Lecturer: An unbounded model silicon crystal at fixed temperature holds self-interstitials and vacancies with concentrations C_I and C_V. Their equilibrium values C_I* and C_V* and their diffusivities D_I and D_V are unknown positive constants. The defects diffuse independently and recombine in pairs, with no traps, drift or other sources. Each run starts from a uniform background with s = C_I/C_I* below 1. A small sinusoidal ripple of wavelength λ = 4 mm is added to the imbalance u = C_I − C_V, and we record the time τ in which it falls by a factor e. These data are made for the exercise and rounded:

Run 1: s = 0.05, τ = 99.5 seconds
Run 2: s = 0.15, τ = 87.1 seconds
Run 3: s = 0.25, τ = 70.9 seconds
Run 4: s = 0.90, τ = 22.3 seconds

Each τ has an independent relative standard error ε = 1 %. Take s and λ as free of error for now, and find what you can about the four constants.

Student: Why should a decay time tell me about diffusion? I'd expect recombination to set it.

Lecturer: Write the balances along the coordinate z, with rate constant k:

∂C_I/∂t = D_I ∂²C_I/∂z² − R,
∂C_V/∂t = D_V ∂²C_V/∂z² − R,
R = k(C_I C_V − C_I* C_V*).

Recombination removes one defect of each kind, so R cancels in the difference and the imbalance is conserved:

∂u/∂t = −∂J/∂z,  J = −D_I ∂C_I/∂z + D_V ∂C_V/∂z.

Our remaining premise is rapid recombination, k → ∞ with R finite. It pins the product C_I C_V to its equilibrium value, so at each point C_I = sC_I* and C_V = C_V*/s.

Student: The two terms in J have opposite signs. Won't the diffusivities subtract?

Lecturer: The gradients are opposite too, since dC_I = C_I d(ln s) and dC_V = −C_V d(ln s). Therefore

∂u/∂z = (C_I + C_V) ∂(ln s)/∂z,
J = −(D_I C_I + D_V C_V) ∂(ln s)/∂z.

Eliminating the gradient of ln s gives J = −D_eff ∂u/∂z, with

D_eff = (D_I C_I + D_V C_V)/(C_I + C_V) = (D_I C_I* s² + D_V C_V*)/(C_I* s² + C_V*).  (1)

This is the mean of the two diffusivities, weighted by the local concentrations.

Student: It depends on s, so the diffusion equation is nonlinear. How can a ripple have a single decay time?

Lecturer: To first order in the ripple's amplitude, D_eff takes its background value. Then sin(2πz/λ) decays exponentially with τ = λ²/(4π²D_eff). Run n thus yields a value D_n = λ²/(4π²τ_n):

D_1 = 4.07 × 10⁻⁵ cm²/s,  D_2 = 4.65 × 10⁻⁵ cm²/s,
D_3 = 5.72 × 10⁻⁵ cm²/s,  D_4 = 1.82 × 10⁻⁴ cm²/s.

Student: Four numbers for four unknowns, then.

Lecturer: No. Multiply C_I* and C_V* by the same factor and (1) is unchanged, so these runs can fix their ratio but not their size. Put r = C_I*/C_V*, x = s² and B = r(D_I − D_V). Then

D_eff = (D_V + rD_I x)/(1 + rx) = D_V + Bx/(1 + rx).  (2)

In the vacancy-rich limit s → 0 this expands as D_V + Bx − Brx² + …. The intercept gives D_V and the slope gives B. Separating r from D_I takes the curvature.

Student: So I need a nonlinear fit?

Lecturer: Three runs a, b, c can be inverted by hand. By (2), the chord between two of them has the slope

m_ab = (D_b − D_a)/(x_b − x_a) = B/[(1 + rx_a)(1 + rx_b)].

For B ≠ 0, the ratio of two slopes is ρ = m_ab/m_bc = (1 + rx_c)/(1 + rx_a). Solve for r and work back:

r = (ρ − 1)/(x_c − ρx_a),
B = m_ab(1 + rx_a)(1 + rx_b),
D_V = D_a − Bx_a/(1 + rx_a),
D_I = D_V + B/r.  (3)

Student: I'll take runs 1, 2 and 3, which lie deepest in the limit. I get ρ = 1.091, r = 1.52, B = 3.01 × 10⁻⁴ cm²/s, D_V = 4.00 × 10⁻⁵ cm²/s and D_I = 2.38 × 10⁻⁴ cm²/s. They are all positive. Why not stop here?

Lecturer: Because you haven't carried the errors through. To first order, δD_n = −D_n δτ_n/τ_n. Vary the parameters in (2) and multiply by (1 + rx)²:

Q(x) ≡ (1 + rx)² δD_eff = (1 + rx)(δD_V + rx δD_I) + x(D_I − D_V) δr.

This is a quadratic in x, so its values at three runs determine it. Lagrange's interpolation formula gives

Q(x) = Σ W_n (x − x_j)(x − x_l) δD_n,
W_n = (1 + rx_n)²/[(x_n − x_j)(x_n − x_l)],

where n runs over the three runs and j, l are the other two.

Student: That still mixes all the parameter errors together.

Lecturer: Read them off one at a time from the first form of Q. Its value at 0 is δD_V, its slope there is δB + 2r δD_V, its value at −1/r is −B δr/r², and its x² coefficient is r² δD_I. Comparing with the second form,

δD_V = Σ W_n x_j x_l δD_n,
δB = −Σ W_n (x_j + x_l + 2rx_j x_l) δD_n,
δr = −(1/B) Σ W_n (1 + rx_j)(1 + rx_l) δD_n,
δD_I = (1/r²) Σ W_n δD_n.  (4)

Each has the form Σ g_n δD_n. Variances of independent errors add, so the standard error is ε√(Σ g_n² D_n²). Your relative errors are 1.2 % for D_V, 17 % for B, 184 % for r and 139 % for D_I.

Student: The last two errors exceed the values themselves. I don't trust a first-order formula there.

Lecturer: Then use (3) directly. Raise τ_2 toward 87.7 seconds, a change of 0.70 %, less than one standard error. At that value the three points (x_n, D_n) lie on a straight line. On the way ρ tends to 1 and r to 0 while B stays positive, so D_I grows without bound. Within their errors, your three runs set no upper limit on D_I.

Student: Then I'd go to still smaller s, where the formula is simplest.

Lecturer: Multiply each s by a factor η, keeping the parameters and ε fixed. As η → 0, each D_n tends to D_V, each x shrinks as η², and W_n grows as η⁻⁴. By (4), the error of D_V tends to a constant, that of B grows as η⁻², and those of r and D_I grow as η⁻⁴. Go the other way instead. With runs 1, 3 and 4, equations (3) and (4) give these values and relative standard errors:

D_V = 4.00 × 10⁻⁵ cm²/s, error 1.1 %
B = 2.88 × 10⁻⁴ cm²/s, error 4.9 %
r = 0.80, error 12 %
D_I = 4.0 × 10⁻⁴ cm²/s, error 7.2 %

Student: You fitted three parameters to three points, so the agreement tests nothing. And is run 4 still vacancy-rich?

Lecturer: Run 2 was left out. These parameters predict τ_2 = 87.4 seconds against the given 87.1 seconds, a difference of 0.32 %, within its error. As for run 4, C_I/C_V = rs² = 0.65, so vacancies are the majority in all four runs.

Student: If they are the majority, why isn't D_eff simply D_V?

Lecturer: Because each species enters J with its concentration times its diffusivity. In run 3 the interstitials make up 4.8 % of the defects, yet their share of J is D_I C_I/(D_I C_I + D_V C_V) = 33 %. By (2), the relative departure of D_eff from D_V is rs²(D_I/D_V − 1)/(1 + rs²). That is 43 % in run 3 and 1.8 % in run 1.

The background s runs along the horizontal axis of the plot, which shows D_eff from (2) rising above D_V for your parameters (r = 1.52), for mine (r = 0.80), and for the limit r → 0 through runs 1 and 3, where D_I is unbounded. All three curves pass within the errors of runs 1, 2 and 3. They separate only at larger s, which is why it takes run 4 to fix r and D_I.

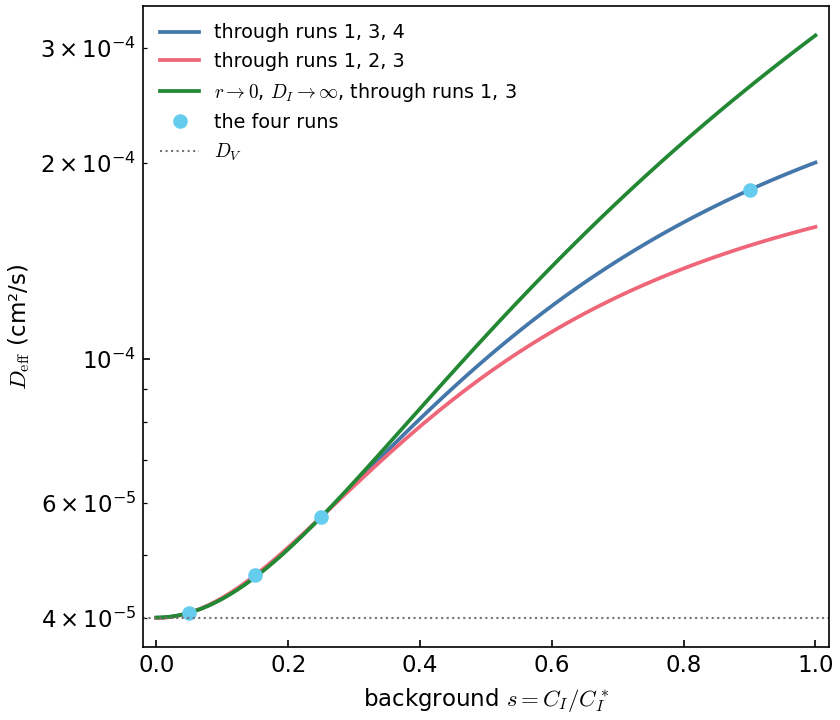

Student: One more objection. What if the scale of s, or the wavelength, is miscalibrated?

Lecturer: Suppose each stated s is f times the true one. The first form of (2) contains r and s through the product rs², so the inferred r and B are divided by f², while D_V and D_I are unchanged. If instead the stated λ is f times the true one, each D_n is multiplied by f². Then ρ and r are unchanged, while D_V, B and D_I are multiplied by f². In both cases the predicted τ_2 stays the same, so run 2 cannot reveal either error. The model's two diffusivities rest on the calibration of λ, and its ratio C_I*/C_V* rests on the calibration of s.